# Overlap eigenvalues as averages over a curve

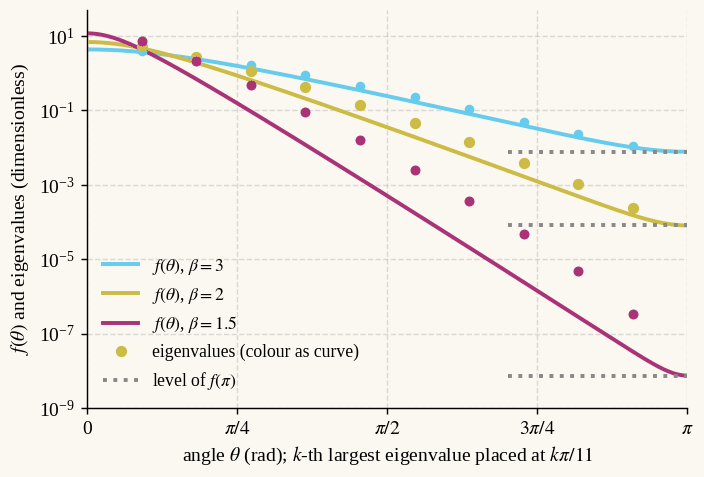

Ten normalised s-type Gaussians share one centre, with successive exponents in ratio $\beta$. The dots are the eigenvalues of their overlap matrix. The curves are $f(\theta)=\sum_n s_n e^{in\theta}$, where $s_n$ is the overlap of functions $n$ places apart.

**1. Why does no dot lie below the dotted level of its curve?**

For a unit eigenvector $v$, the eigenvalue is the mean of $f$ over all angles, with weight $|\sum_k v_k e^{ik\theta}|^2$. A mean cannot undercut the minimum.

**2. A program discards eigenvalues below $10^{-6}$. Which ratios are safe for any number of functions?**

Those whose dotted level lies above $10^{-6}$. The remaining ratio already loses a combination with ten functions.

**3. How much of the lowest magenta dot's weight can lie at $|\theta|<\pi/2$?**

There $f$ exceeds its value at $\pi/2$, about $5\times10^{-4}$. The mean is only $3\times10^{-7}$, so the fraction is below $3\times10^{-7}/5\times10^{-4}=6\times10^{-4}$. Nearly all the weight sits around $\pi$, where $e^{ik\theta}$ alternates in sign: neighbouring Gaussians are subtracted.

**4. Why does this dot still float so far above its floor?**

Ten coefficients cannot confine the weight to $\pi$ exactly. Follow the magenta curve leftwards: it climbs by powers of ten, so even slight spreading lifts the mean greatly.